The height of an emitter above glass: margin comments on the Weyl expansion and an inverse problem

The problem. A point electric dipole oscillates in vacuum at an unknown height h above glass of unknown refractive index n > 1. In the model the glass fills z < 0 and is lossless, isotropic and nonmagnetic, and the dipole points along z. The vacuum wavelength is λ = 600 nm, and k = 2π/λ. A detector records the power per solid angle inside the glass, in an uncalibrated unit, at the angle θ from the downward normal. The data, made up for this exercise, are a cusp in the pattern at θc = 41.1°, with standard error σθ = 0.2°, and four signals:

θ₁ = 45°: S₁ = 956
θ₂ = 50°: S₂ = 438
θ₃ = 60°: S₃ = 140
θ₄ = 70°: S₄ = 43.4

Each signal has a relative standard error σ = 2 %. The five errors are independent, and λ and the four detector angles are taken as error-free. Find n, h and their errors.

On transforming in two coordinates. With the time factor exp(−iωt), the outgoing solution of (∇² + k²)G = −4πδ(x)δ(y)δ(z) is G = exp(ikR)/R, where R² = ρ² + z² and ρ = (x, y). A flat interface conserves the wave vector q parallel to it, so we transform in x and y and keep z:

G = (2π)⁻² ∫ d²q exp(iq·ρ) Ĝ(q, z),
∂²Ĝ/∂z² + kz² Ĝ = −4πδ(z), with kz² = k² − q².

The delta function demands that the slope of Ĝ jump by −4π at z = 0. The function Ĝ = (2πi/kz) exp(ikz|z|) has this jump and solves the equation on both sides.

On the sign of the root. Both signs of kz pass that test, and for q < k the condition Im kz ≥ 0 admits both. Impose the radiation condition by giving k a small positive imaginary part, so that G decays at infinity. Then k² − q² lies in the upper half plane, and the decaying root, Im kz > 0, also has Re kz > 0. In the limit of real k,

kz = +√(k² − q²) for q < k,
kz = iκ with κ = +√(q² − k²) for q > k.

With this branch we have, for z ≠ 0, the Weyl expansion

exp(ikR)/R = (i/2π) ∫ d²q exp(iq·ρ + ikz|z|)/kz.   (1)

On the Bessel function. The angle φ between q and ρ appears in the single factor exp(iqρ cos φ), whose integral over a full turn is 2πJ₀(qρ). This turns (1) into the Sommerfeld identity

exp(ikR)/R = i ∫₀^∞ q dq J₀(qρ) exp(ikz|z|)/kz.   (2)

On the vanishing denominator. The singularity at q = k is integrable. Use kz as the variable below it, where q dq = −kz dkz, and κ above it, where q dq = κ dκ:

exp(ikR)/R = i ∫₀ᵏ dkz J₀(ρ√(k² − kz²)) exp(ikz|z|) + ∫₀^∞ dκ J₀(ρ√(k² + κ²)) exp(−κ|z|).

Both integrals converge absolutely for z ≠ 0. On the axis the first, made of travelling waves, equals [exp(ik|z|) − 1]/|z|. The second, made of evanescent waves, equals 1/|z|. Each evanescent wave decays exponentially, yet on the axis their sum is as large in modulus as G itself.

On using a scalar formula for a dipole. In the Lorenz gauge the free dipole has a vector potential along z whose amplitude A is proportional to G, now centred at z = h. Keep the potential along z in both media. From μ₀H = ∇×(A ẑ) and ∇×H = −iωε₀n²E, the tangential fields are continuous if A and n⁻²∂A/∂z are, with n replaced by 1 on the vacuum side.

By (1), the component q reaches the surface with amplitude a = exp(ikz h)/kz, apart from a common constant. Let kz′ = √(n²k² − q²), on the same branch. The reflected and transmitted amplitudes ra and ta obey 1 + r = t and kz(1 − r) = kz′t/n², so

t = 2n²kz/(n²kz + kz′).

The factor kz in t cancels the denominator of a, and the transmitted amplitude is finite at q = k.

On passing from amplitudes to power. A transmitted wave has |H| ∝ q|ta| and a tangential electric field kz′/(ωε₀n²) times its magnetic field. Its downward flux is therefore proportional to Re(kz′) q²|ta|²/n². By Parseval's theorem the components add in the power crossing a plane. Those with q < nk contribute, and they travel in the directions q = nk sin θ, so that kz′ = nk cos θ and d²q = n²k² cos θ dΩ.

The same flux rule with n = t = 1, applied to both half spaces, gives the total power of the free dipole: twice the integral of q²/kz over the disc q < k, which is 8πk³/3. In units of this power, at equal dipole moment, the power per solid angle in the glass is

p(θ) = (3/2π) n⁵ sin²θ cos²θ exp(−2h Im kz)/|n kz/k + cos θ|².   (3)

On where the height is hidden. The point q = k corresponds to the critical angle, sin θc = 1/n. Below θc, kz is real and h drops out of (3). Beyond θc the glass receives the band k < q < nk, which is evanescent in vacuum and travels in glass. There

p = g exp(−2κh), κ = k√(n² sin²θ − 1),
g = 3n⁵ sin²θ cos²θ / {2π(n² − 1)[(n² + 1) sin²θ − 1]}.   (4)

Near θc, |kz| grows as |θ − θc|^(1/2). Thus p falls away with infinite slope on both sides, through the denominator of (3) below θc and through the exponential above it. The cusp in the data marks the critical angle.

On the inversion. The cusp gives n = 1/sin θc = 1.521. Write Sᵢ = C p(θᵢ) with an unknown scale C. By (4),

yᵢ = ln(Sᵢ/gᵢ) = ln C − 2hκᵢ.

To first order each yᵢ has the error σ, so we fit a straight line with equal weights. Let ⟨…⟩ be the mean over the four points, dᵢ = κᵢ − ⟨κ⟩ and D = Σdᵢ². Least squares gives

h = Σwᵢyᵢ, wᵢ = −dᵢ/(2D), ln C = ⟨y⟩ + 2h⟨κ⟩.

i = 1: κ/k = 0.396, y = 6.744, w = 67.0 nm
i = 2: κ/k = 0.598, y = 6.357, w = 25.0 nm
i = 3: κ/k = 0.858, y = 5.926, w = -29.0 nm
i = 4: κ/k = 1.021, y = 5.611, w = -63.1 nm

The result is h = 85.5 nm and C = 1710. The residuals Δᵢ = yᵢ − ln C + 2hκᵢ give ΣΔᵢ²/σ² = 1.6 for four points and two fitted constants.

The plot below shows the four values yᵢ against κ/k, for n = 1.521, with the fitted line ln C − 2hκ and the lines for half and twice the fitted height at the same C. All three meet at ln C = 7.45 for κ = 0, the critical angle, where the signal does not depend on h. The height lies in the slope alone, and the data follow the line of slope −2kh = -1.79.

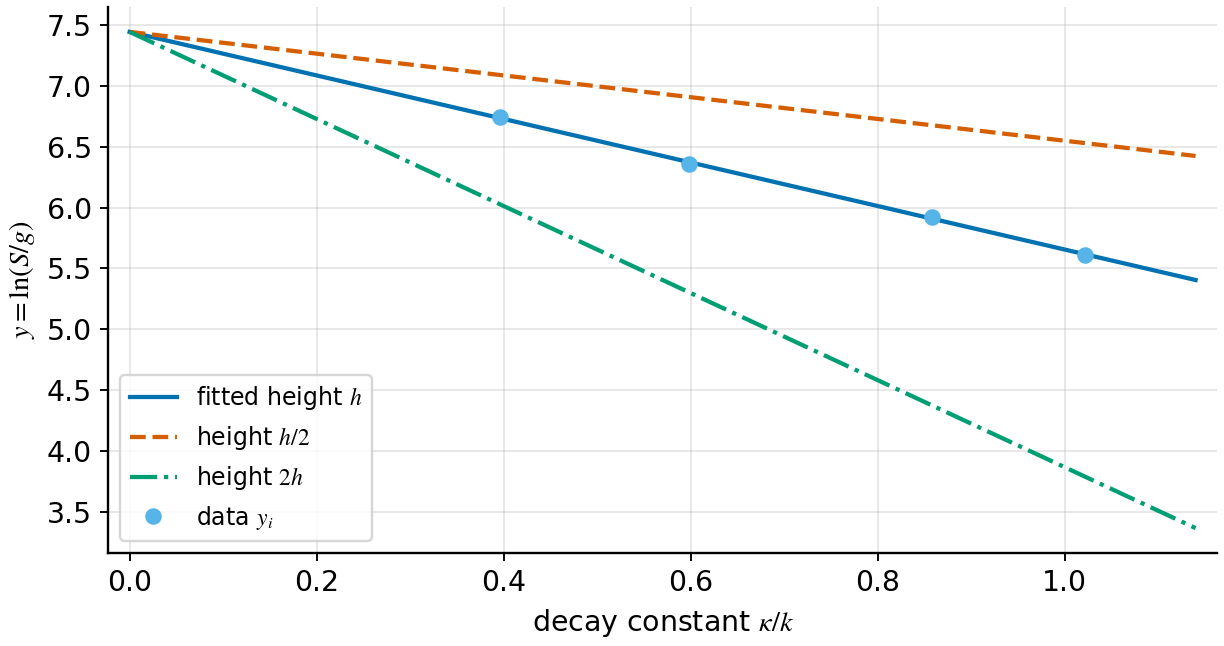

On how the errors carry through. The weights satisfy Σwᵢ = 0 and Σwᵢκᵢ = −1/2, so a calibration factor common to all signals leaves h unchanged. The fit obeys ΣwᵢΔᵢ = 0. Vary this condition, dropping the products δwᵢΔᵢ, which are of second order in the errors. With bᵢ = ∂ ln p(θᵢ)/∂n at fixed h,

δΔᵢ = δ ln Sᵢ − δ ln C + 2κᵢ δh − bᵢ δn,

and the weighted sum yields

δh = Σwᵢ δ ln Sᵢ − B δn, B = Σwᵢbᵢ.

Differentiating (4) gives

bᵢ = 5/n − 2n/(n² − 1) − 2n sin²θᵢ {1/[(n² + 1) sin²θᵢ − 1] + hk²/κᵢ}.

The first two terms are the same for all points and cancel in B. The rest gives B = −150 nm. Since B is negative, an overestimated index produces an overestimated height.

The cusp error enters through δn = −n cot θc δθc. With σθ in radians, σₙ = n cot θc σθ = 0.0061. Independent errors add in variance, and Σwᵢ² = 1/(4D), so

σₕ² = σ²/(4D) + B²σₙ².

The signals contribute 2.0 nm and the cusp the smaller amount 0.91 nm. Added in quadrature, they give the answer

n = 1.521 ± 0.006, h = (85.5 ± 2.2) nm.

On what other angles could gain. The glass admits κ between 0 and k√(n² − 1). The variance of numbers confined to an interval is at most a quarter of its squared length, so four readings have D ≤ k²(n² − 1). At the same relative error σ, no choice of four angles beyond θc brings the signals' contribution to σₕ below σ/(2k√(n² − 1)) = 0.83 nm.

On the power beyond the critical angle. Integrate (3) with dΩ = 2π sin θ dθ at the fitted n and h. In units of the free dipole's power, the glass receives 0.414 below θc and 0.607 beyond it. The evanescent part of (1) thus supplies 59 % of the power that enters the glass.